# Choosing hopping and repulsion for a spin pair

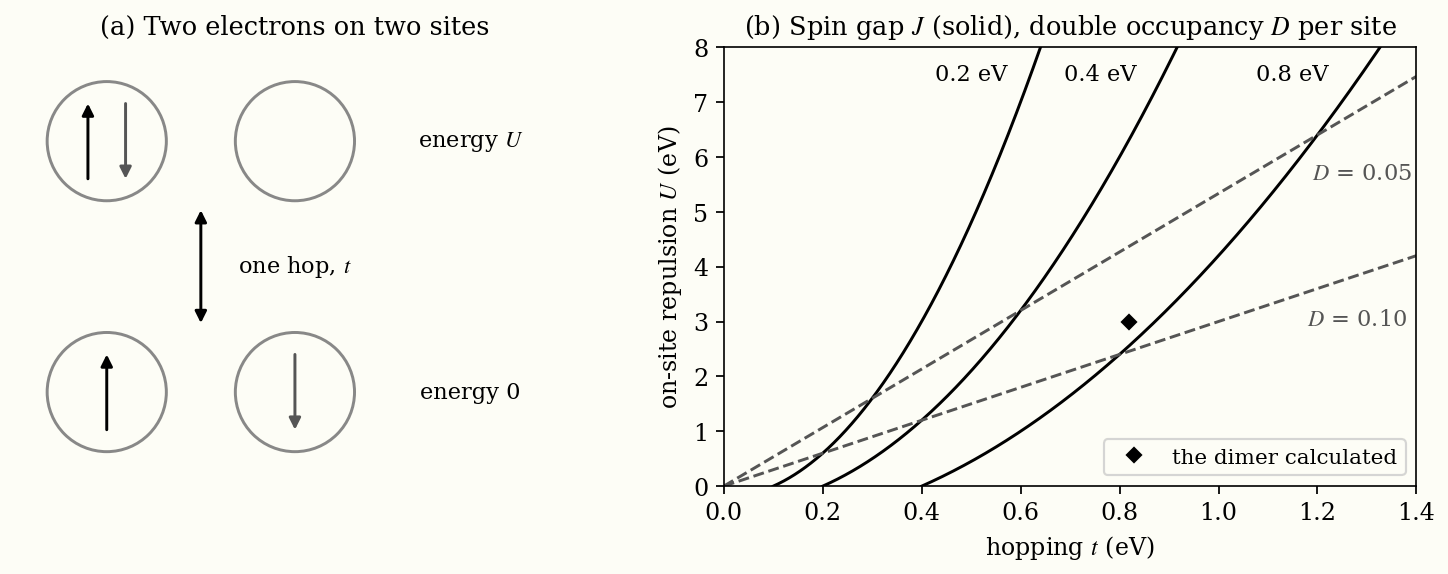

Two electrons share two equivalent sites, with one orbital on each. Panel (a) shows the competition between them: a hop, of strength $t$, can bring both electrons onto one site, where their repulsion costs an energy $U$. This is the two-site Hubbard model, and panel (b) maps its exact solution.

Two properties matter for design. The spin gap $J$ is the energy needed to turn the singlet ground state into a triplet. Hopping lowers the singlet but not the triplet, because parallel spins cannot share an orbital. The double occupancy $D$ is the probability of finding both electrons on a given site.

Suppose you want a pair with $J = 0.4$ eV whose electrons stay mostly apart, with $D$ no larger than 0.05. The first demand confines you to the middle solid curve. The second confines you to the upper dashed line or the region above it. The crossing of the two is therefore the allowed design with the smallest $t$ and the smallest $U$. Read off its coordinates before going on.

You can check your value of $t$. In the singlet, the two doubly occupied arrangements together have the probability

$$2D = \frac{J^2}{J^2 + 4t^2}.$$

With $J = 0.4$ eV and your $t$, the right-hand side should come out close to 0.10.

The formula also explains the direction of the solid curves. At fixed $J$, a smaller $D$ requires a *larger* $t$. Stronger repulsion alone does keep the electrons apart, but it also shrinks the gap: go straight up from your crossing and you head towards the 0.2 eV curve. To keep the gap, hopping must grow along with repulsion.

Now suppose that $U$ is set by the choice of atom, while $t$ can be adjusted through the distance between the sites. The diamond marks a model dimer with $U = 3$ eV. Its gap is too large, so move the sites apart: $t$ falls, and the point slides horizontally to the left until it meets the 0.4 eV curve, near $t = 0.58$ eV. Compare this meeting point with your crossing. It lies slightly lower on the same curve, so $D$ is still just above 0.05. Adjusting the distance gives the right gap but narrowly misses the second demand; for both, choose an atom with a somewhat larger $U$.

If a later design needs twice the gap at the same $D$, follow the upper dashed line outwards to the 0.8 eV curve. The line is straight and passes through the origin because $D$ depends only on the ratio $U/t$. Doubling the gap at fixed $D$ therefore means doubling both $t$ and $U$.

The calculation behind this took 0.14 s on one thread of Intel Xeon at 2.6 GHz. The host was shared, so the time is rough.
